Rutherford scattering in the laboratory frame: a lost solid angle

An ion of mass M1, atomic number Z1 and laboratory energy E strikes an atom of mass M2 and atomic number Z2 at rest. The collision is elastic and non-relativistic, and the interaction is the unscreened Coulomb repulsion. The mass ratio g = M1/M2 is less than 1. Gaussian units are used, so that e² stands for q²/(4πε₀) in SI quantities, with q the elementary charge.

The ion is deflected by θ in the laboratory frame and by Θ in the centre-of-mass frame. The corresponding elements of solid angle are dω = 2π sin θ dθ and dΩ = 2π sin Θ dΘ. Three abbreviations shorten the algebra:

D = Z1 Z2 e²/(2E), c = cos θ, s = √(1 − g² sin²θ).

The problem is to find dσ/dω as a function of E and θ.

An attempt that is wrong

The following derivation contains an error and ends in a wrong formula.

Step 1. The energy of relative motion is E_c = E/(1 + g), because the reduced mass is M1/(1 + g). Rutherford's law in the centre-of-mass frame is

dσ/dΩ = [Z1 Z2 e²/(4E_c)]² / sin⁴(Θ/2) = D² (1 + g)² / (1 − cos Θ)².

The second form uses sin²(Θ/2) = (1 − cos Θ)/2.

Step 2. Let u be the speed of the ion in the centre-of-mass frame, which the elastic collision leaves unchanged. The centre of mass itself moves at speed gu. With v′ the final laboratory speed of the ion,

v′ cos θ = u (cos Θ + g), v′ sin θ = u sin Θ.

Eliminating v′/u gives sin(Θ − θ) = g sin θ. For g < 1 the solution with Θ between 0 and π is

Θ = θ + arcsin(g sin θ), so that cos Θ = cs − g sin²θ.

Step 3. Insert this angle into Rutherford's law:

dσ/dω = D² (1 + g)² / (1 − cs + g sin²θ)². (wrong)

For g → 0 this becomes D²/(1 − cos θ)², which is Rutherford's law for a fixed target. That limit therefore does not reveal the error.

The symptom: more ions come out than went in

A count of ions does reveal it. In Coulomb scattering the impact parameter b and the angle Θ are related by

b = D (1 + g) cot(Θ/2).

The impact parameter is a distance perpendicular to the beam and is the same in both frames. Since b falls as Θ rises, and Θ rises with θ (shown below), the ions sent into the backward hemisphere, θ ≥ π/2, are those that arrive within a disc of radius b(θ = π/2).

At θ = π/2 one has cos Θ = −g, hence cot²(Θ/2) = (1 − g)/(1 + g). The area of the disc is

A = π D² (1 + g)² (1 − g)/(1 + g) = π D² (1 − g²).

The integral of a correct dσ/dω over the backward hemisphere must equal A.

Take He ions of 2 MeV on Ge, with masses 4.0026 amu and 72.63 amu and atomic numbers 2 and 32. Then g = 0.0551 and A = 1.66 × 10⁻²³ cm². Numerical integration of the wrong formula gives 1.74 × 10⁻²³ cm², which is 4.6 % too much. The formula sends more ions backwards than enter the disc.

The faulty line

Steps 1 and 2 are sound. Step 3 silently sets

dσ/dω at θ = dσ/dΩ at Θ(θ).

A differential cross-section is an area per unit solid angle. What the two frames share is the area belonging to the same group of ions:

(dσ/dω) dω = (dσ/dΩ) dΩ.

The attempt changed the angle and left out the factor J = dΩ/dω.

The mended derivation

From Θ = θ + arcsin(g sin θ),

sin Θ = sin θ (s + gc), dΘ/dθ = 1 + gc/s = (s + gc)/s.

Because s² − g²c² = 1 − g² > 0 and s > 0, the sum s + gc is positive. Hence Θ rises steadily from 0 to π as θ does, and each laboratory angle belongs to one centre-of-mass angle. The Jacobian is

J = (sin Θ/sin θ) (dΘ/dθ) = (s + gc)²/s.

Multiplying Rutherford's law by J gives

dσ/dω = D² (1 + g)² (s + gc)² / [s (1 − cs + g sin²θ)²].

This simplifies. Expand the product

(c + s)(1 − cs + g sin²θ) = s(1 − c²) + c(1 − s²) + g(c + s) sin²θ.

With 1 − c² = sin²θ and 1 − s² = g² sin²θ, the right-hand side is

sin²θ [s + g²c + gc + gs] = sin²θ (1 + g)(s + gc).

Therefore (1 + g)(s + gc)/(1 − cs + g sin²θ) = (c + s)/sin²θ, and the cross-section becomes

dσ/dω = [Z1 Z2 e²/(2E)]² [cos θ + √(1 − g² sin²θ)]² / [sin⁴θ √(1 − g² sin²θ)].

Both E and θ are laboratory quantities. At θ = π the formula is understood as its limit.

The count now balances. The mended cross-section satisfies (dσ/dω) dω = 2πb |db|, so its integral over the backward hemisphere is the disc area A.

The size of the error

The wrong result equals the right one divided by J. For θ ≥ π/2, c is zero or negative, so 0 < s + gc ≤ s and J ≤ s ≤ 1. The slip therefore never lowers the cross-section in the backward hemisphere. At θ = π it raises it by the factor 1/(1 − g)².

Let a detector sit at θ = 170°. For He on Ge at 2 MeV:

Right: dσ/dω = 1.34 × 10⁻²⁴ cm²/sr
Wrong: dσ/dω = 1.50 × 10⁻²⁴ cm²/sr
Jacobian: J = 0.894

The omitted Jacobian makes the cross-section 11.8 % too large.

The consequence for a SiGe layer follows from the detector count. Let the layer be a model film in which the energy loss before the collision is set to zero, with each element represented by its mean atomic mass. For a small detector solid angle Δω and Q incident ions, an element with N atoms per unit area gives

Y = Q N Δω (dσ/dω).

Dividing the measured Y by the wrong cross-section returns NJ in place of N. The Ge areal density thus comes out 10.6 % too small.

The composition is shifted as well, because J depends on the target mass. For Si, of mass 28.085 amu, g = 0.143 and J = 0.739. If the true Ge fraction is x, the inferred fraction is

x′ = x J(Ge) / [x J(Ge) + (1 − x) J(Si)].

A film with x = 0.3 is then reported as x′ = 0.342. The areal densities of both elements are underestimated, that of Si by the larger factor, so the layer appears too rich in Ge. Neither the ion dose Q nor the detector solid angle can absorb this shift, since both cancel from x′.

The Jacobian J = dΩ/dω is plotted against the laboratory angle θ for He on Ge (g = 0.0551) and He on Si (g = 0.143). Both curves start above 1 at forward angles and fall below 1 at backward angles, with the larger departure for Si at either end. At the detector angle of 170° the gap between them is what shifts the inferred composition towards Ge.

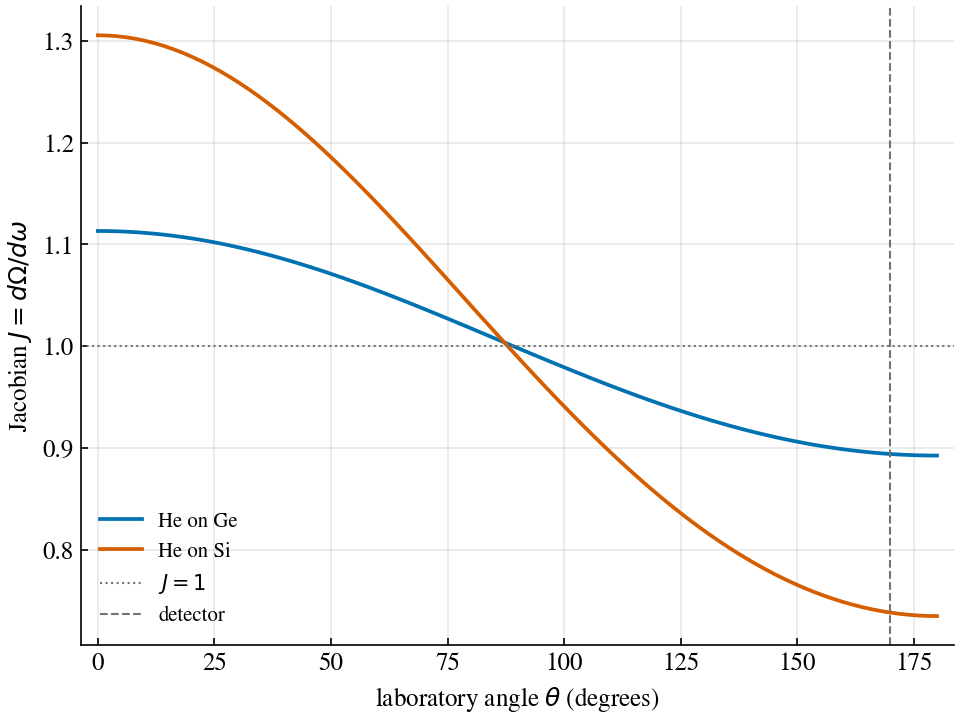

